\section{Surface depletion and the inhibition of cobalt by zinc}

Zinc and cobalt that deposit through adsorbed intermediates compete for the same surface sites. At fixed potential and fixed surface concentrations, this competition gives a simple factor by which zinc slows cobalt. The deposited ions must however cross a diffusion layer, so the surface concentrations respond when zinc is added. This appendix drops the assumption of fixed surface concentrations, derives the first correction to the inhibition factor, and evaluates it for a model Zn--Co deposit from chloride on a flat cobalt seed layer of a wiring level.

\subsection{Where the assumption enters}

For $j=\mathrm{Co},\mathrm{Zn}$, let each divalent ion be reduced in two one-electron steps,
\begin{align}
\mathrm{M}_j^{2+}+e^-+{*} &\rightarrow \mathrm{M}^{+}_{j,\mathrm{ads}},\\
\mathrm{M}^{+}_{j,\mathrm{ads}}+e^- &\rightarrow \mathrm{M}_j+{*},
\end{align}
where ${*}$ is a free site. The first step has the rate $k_{1j}c_j\theta_0$ and the second the rate $k_{2j}\theta_j$. Here $c_j$ is the ion concentration at the surface, $\theta_0$ the fraction of free sites and $\theta_j$ the fraction occupied by intermediate $j$. Rates are molar amounts per area and time, positive for deposition, so that $k_{1j}$ is a velocity and $k_{2j}$ a molar flux.

The kinetic premises are these. Both steps are irreversible, each intermediate occupies one site, and no other species occupies sites. The rate constants depend on the potential difference between the metal and the adjacent solution, and not on coverage. This potential difference is the same with and without zinc.

In the steady state the two steps of each metal run at equal rates, which gives
\begin{equation}
\theta_j=r_j\theta_0,\qquad r_j=\frac{k_{1j}c_j}{k_{2j}} .
\end{equation}
The site balance $\theta_0+\theta_{\mathrm{Co}}+\theta_{\mathrm{Zn}}=1$ then fixes $\theta_0$, and the deposition rate is
\begin{equation}
v_j=\frac{k_{1j}c_j}{1+r_{\mathrm{Co}}+r_{\mathrm{Zn}}} .
\label{eq:rate}
\end{equation}

Let a superscript $\circ$ mark the state without zinc. The fraction of the cobalt rate that survives the addition of zinc is
\begin{equation}
S=\frac{v_{\mathrm{Co}}}{v_{\mathrm{Co}}^{\circ}}
=\frac{c_{\mathrm{Co}}}{c_{\mathrm{Co}}^{\circ}}\,
\frac{1+r_{\mathrm{Co}}^{\circ}}{1+r_{\mathrm{Co}}+r_{\mathrm{Zn}}} .
\label{eq:ratio}
\end{equation}
So far nothing has been said about the surface concentrations. The assumption that they are fixed at their bulk values $c_j^{\mathrm b}$ enters here, and it acts in three places. It sets the first fraction to one, it makes $r_{\mathrm{Co}}$ equal to $r_{\mathrm{Co}}^{\circ}$, and it allows $r_{\mathrm{Zn}}$ to be computed from the composition of the bath. With
\begin{equation}
a=\frac{k_{1\mathrm{Co}}c_{\mathrm{Co}}^{\mathrm b}}{k_{2\mathrm{Co}}},\qquad
b=\frac{k_{1\mathrm{Zn}}c_{\mathrm{Zn}}^{\mathrm b}}{k_{2\mathrm{Zn}}},\qquad
s=1+a+b,
\end{equation}
the result is
\begin{equation}
S_0=\frac{1+a}{1+a+b}=\frac{1+a}{s} .
\label{eq:S0}
\end{equation}

\subsection{Kinetics coupled to diffusion}

Now let the ions reach the surface by steady diffusion through a stagnant layer of thickness $\delta$. The inert chloride electrolyte is taken to be in such excess that migration of the metal ions is omitted, and all dissolved forms of one metal share one diffusion coefficient $D_j$. The supply then equals the deposition rate when
\begin{equation}
v_j=m_j\,(c_j^{\mathrm b}-c_j),\qquad m_j=\frac{D_j}{\delta} .
\label{eq:supply}
\end{equation}
The bulk concentration of cobalt, the layer thickness and the potential difference are held fixed while zinc is added.

Two dimensionless numbers measure the demand for ions against their supply,
\begin{equation}
\varepsilon_j=\frac{k_{1j}}{m_j} .
\end{equation}
Each is the adsorption rate on an empty surface at bulk concentration, $k_{1j}c_j^{\mathrm b}$, divided by the largest diffusive supply, $m_jc_j^{\mathrm b}$. Neither depends on the bulk concentrations. With $x_j=c_j/c_j^{\mathrm b}$ and
\begin{equation}
u=\frac{1}{\theta_0}=1+a\,x_{\mathrm{Co}}+b\,x_{\mathrm{Zn}},
\end{equation}
equations \eqref{eq:rate} and \eqref{eq:supply} combine to
\begin{equation}
1-x_j=\frac{\varepsilon_jx_j}{u}
\quad\Longrightarrow\quad
x_j=\frac{u}{u+\varepsilon_j} .
\label{eq:x}
\end{equation}
Inserting these concentrations into the definition of $u$ and dividing by $u$ leaves one equation for one unknown,
\begin{equation}
1=\frac1u+\frac{a}{u+\varepsilon_{\mathrm{Co}}}+\frac{b}{u+\varepsilon_{\mathrm{Zn}}} .
\label{eq:u}
\end{equation}
For $u>0$ the right-hand side falls steadily from infinity to zero, so there is one positive solution. Without zinc, $b=0$ and the solution is called $u_\circ$. Since $v_{\mathrm{Co}}=k_{1\mathrm{Co}}c_{\mathrm{Co}}^{\mathrm b}x_{\mathrm{Co}}/u$, the surviving fraction becomes
\begin{equation}
S=\frac{u_\circ+\varepsilon_{\mathrm{Co}}}{u+\varepsilon_{\mathrm{Co}}} .
\label{eq:full}
\end{equation}
For $\varepsilon_j\to0$ the solutions are $u=s$ and $u_\circ=1+a$, and equation \eqref{eq:full} returns to $S_0$.

\subsection{The first correction}

To first order in $\varepsilon_j$, the depletion follows from equation \eqref{eq:x} with the undisturbed value of $u$. With zinc present it is
\begin{equation}
1-x_{\mathrm{Co}}=\frac{\varepsilon_{\mathrm{Co}}}{s},\qquad
1-x_{\mathrm{Zn}}=\frac{\varepsilon_{\mathrm{Zn}}}{s},
\end{equation}
and without zinc it is $1-x_{\mathrm{Co}}^{\circ}=\varepsilon_{\mathrm{Co}}/(1+a)$.

The response of the cobalt rate to small changes of concentration is given by its reaction orders. Differentiating the logarithm of equation \eqref{eq:rate} at the bulk concentrations yields
\begin{equation}
\frac{\partial\ln v_{\mathrm{Co}}}{\partial\ln c_{\mathrm{Co}}}=1-\frac as=\frac{1+b}{s},
\qquad
\frac{\partial\ln v_{\mathrm{Co}}}{\partial\ln c_{\mathrm{Zn}}}=-\frac bs .
\label{eq:orders}
\end{equation}
Without zinc the order in cobalt is $1/(1+a)$. Multiplying each depletion by its order gives the two cobalt rates to first order,
\begin{align}
v_{\mathrm{Co}}&=\frac{k_{1\mathrm{Co}}c_{\mathrm{Co}}^{\mathrm b}}{s}
\left[1-\frac{(1+b)\,\varepsilon_{\mathrm{Co}}}{s^2}+\frac{b\,\varepsilon_{\mathrm{Zn}}}{s^2}\right],\\
v_{\mathrm{Co}}^{\circ}&=\frac{k_{1\mathrm{Co}}c_{\mathrm{Co}}^{\mathrm b}}{1+a}
\left[1-\frac{\varepsilon_{\mathrm{Co}}}{(1+a)^2}\right].
\end{align}
Their ratio is $S=S_0(1+\Delta)$ with
\begin{equation}
\Delta=\frac{b\,\varepsilon_{\mathrm{Zn}}}{s^2}
+\varepsilon_{\mathrm{Co}}\left[\frac1{(1+a)^2}-\frac{1+b}{s^2}\right].
\end{equation}
The bracket simplifies, because
\begin{equation}
s^2-(1+b)(1+a)^2=b\left[b+2(1+a)-(1+a)^2\right]=b\,(1+b-a^2) .
\end{equation}
The first correction to the inhibition factor is therefore
\begin{equation}
\boxed{\;
\Delta=\frac{b}{(1+a+b)^2}
\left[\varepsilon_{\mathrm{Zn}}+\varepsilon_{\mathrm{Co}}\,\frac{1+b-a^2}{(1+a)^2}\right]\;}
\label{eq:Delta}
\end{equation}

\subsection{Sign of the correction}

The zinc term in equation \eqref{eq:Delta} is positive. Depletion of zinc lowers the coverage by its intermediate and returns sites to cobalt, which weakens the inhibition.

The cobalt term can have either sign, because zinc changes two quantities in opposite directions. It lowers the cobalt depletion from $\varepsilon_{\mathrm{Co}}/(1+a)$ to $\varepsilon_{\mathrm{Co}}/s$. It also raises the reaction order in cobalt from $1/(1+a)$ to $(1+b)/s$. The smaller depletion prevails when $a^2<1+b$, and the inhibition is then weakened. The higher order prevails when $a^2>1+b$, which requires that cobalt alone fills more than half of the sites.

The sum of both terms has a definite sign under a simple condition: if $\varepsilon_{\mathrm{Zn}}\ge\varepsilon_{\mathrm{Co}}>0$ and $b>0$, depletion weakens the inhibition, $S>S_0$. This holds for depletion of any size and can be shown from equation \eqref{eq:u}. Take first $\varepsilon_{\mathrm{Zn}}=\varepsilon_{\mathrm{Co}}=\varepsilon$ and write $p=u+\varepsilon$ and $A=a+b$. Equation \eqref{eq:u} becomes $1=1/(p-\varepsilon)+A/p$, from which
\begin{equation}
\frac{1+A}{p}=1-\frac{\varepsilon}{p\,(p-\varepsilon)} .
\label{eq:mono}
\end{equation}
The solution $p$ grows with $A$, and the right-hand side grows with $p$. Hence $(1+A)/p$ is larger at $A=a+b$ than at $A=a$. With $p_\circ=u_\circ+\varepsilon$ this reads $s/p>(1+a)/p_\circ$, or $S=p_\circ/p>S_0$. Raising $\varepsilon_{\mathrm{Zn}}$ further lowers the solution $u$ of equation \eqref{eq:u} and leaves $u_\circ$ unchanged, so $S$ rises further.

Strong inhibition is a second instructive case. For $b\to\infty$ at fixed $a$ and $\varepsilon_j$, equation \eqref{eq:Delta} tends to
\begin{equation}
\Delta\to\frac{\varepsilon_{\mathrm{Co}}}{(1+a)^2} .
\end{equation}
The depletion in the alloy bath has vanished from the result, since the relative depletions $\varepsilon_j/s$ of both ions tend to zero. What is left belongs to the reference state: cobalt deposited alone depletes its own ions, and the rate with which the alloy is compared is lower than equation \eqref{eq:S0} supposes.

\subsection{Size for a Zn--Co deposit from chloride}

The model bath contains 200 mol/m$^3$ of cobalt and 200 mol/m$^3$ of zinc, and the diffusion layer is 50 $\mu$m thick. The remaining parameters are assumed: a common diffusion coefficient of 700 $\mu$m$^2$/s, adsorption constants $k_{1\mathrm{Co}}=2$ $\mu$m/s and $k_{1\mathrm{Zn}}=8$ $\mu$m/s at the chosen potential, and site ratios $a=0.5$ and $b=4$ at bulk concentration. The numbers below are results of this model.

The mass-transfer coefficient is 14 $\mu$m/s for both metals, which gives $\varepsilon_{\mathrm{Co}}=0.143$ and $\varepsilon_{\mathrm{Zn}}=0.571$. With fixed surface concentrations, zinc leaves the fraction $S_0=0.273$ of the cobalt rate. The zinc term of equation \eqref{eq:Delta} contributes 0.0756 and the cobalt term 0.0399, so that
\begin{equation}
\Delta=0.115,\qquad S_0(1+\Delta)=0.304 .
\end{equation}
The first correction thus raises the surviving fraction of the cobalt rate by 11.5 percent. Both terms are positive, since $a^2<1+b$ here, and the larger one comes from the depletion of zinc.

Solving equation \eqref{eq:u} numerically gives the full value $S=0.306$, which is 12.2 percent above $S_0$. In this solution the cobalt concentration at the surface lies 8.94 percent below the bulk value without zinc and 2.73 percent below it with zinc. The zinc concentration lies 10.1 percent below its bulk value. With two electrons per atom, the total current density of the alloy deposit is 6.94 mA/cm$^2$.

Because $\varepsilon_j=k_{1j}\delta/D_j$, the first correction is proportional to the thickness of the diffusion layer. The following table compares it with the full solution, all other parameters being unchanged.

\begin{center}
\begin{tabular}{cccc}
\hline
$\delta$ ($\mu$m) & $\Delta$ & $S_0(1+\Delta)$ & $S$ from \eqref{eq:full}\\
\hline
10 & 0.0231 & 0.2790 & 0.2791\\
20 & 0.0462 & 0.2853 & 0.2856\\
50 & 0.115 & 0.3042 & 0.3059\\
100 & 0.231 & 0.3357 & 0.3422\\
\hline
\end{tabular}
\end{center}

The full solution lies above the first-order value in every row. Between the last two rows the thickness doubles and the difference between the two values grows by a factor of 3.91; a purely quadratic remainder would give a factor of 4. To keep the first correction at or below 5 percent, the diffusion layer in this model must be no thicker than 21.7 $\mu$m.

The diffusion-layer thickness $\delta$ is varied in the figure, which shows the surviving fraction of the cobalt rate at fixed $a=0.5$, $b=4$, $k_{1\mathrm{Co}}=2$ $\mu$m/s, $k_{1\mathrm{Zn}}=8$ $\mu$m/s and a common diffusion coefficient of 700 $\mu$m$^2$/s. For thin layers the full solution and the first-order line nearly coincide and approach $S_0$. As the layer thickens, the full solution bends upward and the gap between the two widens; the vertical line marks the thickness at which $\Delta$ reaches 5 percent.

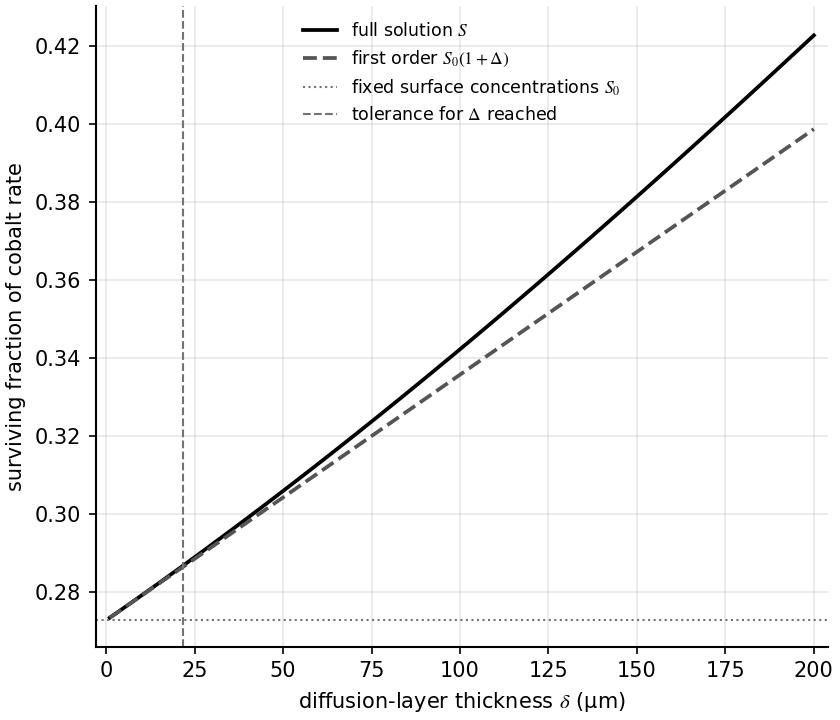

\subsection{Consequences for site ratios and composition}

The correction matters when the site ratio of zinc is inferred from two cobalt rates, one measured with zinc and one without. Solving equation \eqref{eq:S0} for $b$ gives the apparent value
\begin{equation}
b_{\mathrm{app}}=(1+a)\left(\frac1S-1\right).
\end{equation}
If $S$ contains the effect of depletion, then to first order $1/S=s(1-\Delta)/(1+a)$, and
\begin{equation}
b_{\mathrm{app}}=b-s\,\Delta .
\end{equation}
The error in the site ratio is the correction $\Delta$ multiplied by $s$. For the model deposit, first order gives $b_{\mathrm{app}}=3.37$ and the full solution gives 3.40, against the true value 4. The relative error of 14.9 percent exceeds the relative change of $S$ itself. For the model deposit, a fit that ignores depletion therefore makes zinc appear a weaker competitor for sites than it is.

The composition of the deposit responds differently. From equations \eqref{eq:rate} and \eqref{eq:x},
\begin{equation}
\frac{v_{\mathrm{Zn}}}{v_{\mathrm{Co}}}
=\frac{k_{1\mathrm{Zn}}c_{\mathrm{Zn}}^{\mathrm b}}{k_{1\mathrm{Co}}c_{\mathrm{Co}}^{\mathrm b}}\,
\frac{u+\varepsilon_{\mathrm{Co}}}{u+\varepsilon_{\mathrm{Zn}}} ,
\label{eq:comp}
\end{equation}
and the last fraction is $1+(\varepsilon_{\mathrm{Co}}-\varepsilon_{\mathrm{Zn}})/s$ to first order. The free-site fraction cancels from the ratio of rates when the surface concentrations are fixed. Once depletion is admitted, the sites affect the composition through $u$.

Take zinc as the less noble metal, and call the codeposition anomalous when the deposit has a higher ratio of zinc to cobalt than the bath. For equal mass-transfer coefficients, $m_{\mathrm{Co}}=m_{\mathrm{Zn}}=m$, equation \eqref{eq:comp} makes this condition
\begin{equation}
k_{1\mathrm{Zn}}\left(u+\frac{k_{1\mathrm{Co}}}{m}\right)>
k_{1\mathrm{Co}}\left(u+\frac{k_{1\mathrm{Zn}}}{m}\right).
\end{equation}
The products of the two adsorption constants cancel, and $k_{1\mathrm{Zn}}>k_{1\mathrm{Co}}$ remains. Depletion changes the degree of enrichment but not the criterion for it. In the model deposit the atomic fraction of zinc falls from 0.800 at fixed surface concentrations to 0.787 in the full solution.

The same inequality, $k_{1\mathrm{Zn}}>k_{1\mathrm{Co}}$, implies $\varepsilon_{\mathrm{Zn}}>\varepsilon_{\mathrm{Co}}$ when the mass-transfer coefficients are equal, and this is the condition under which depletion was shown to weaken the inhibition. Under the stated premises, every anomalous Zn--Co deposit with equal mass-transfer coefficients thus retains a larger fraction of its cobalt rate than equation \eqref{eq:S0} predicts from the bulk concentrations.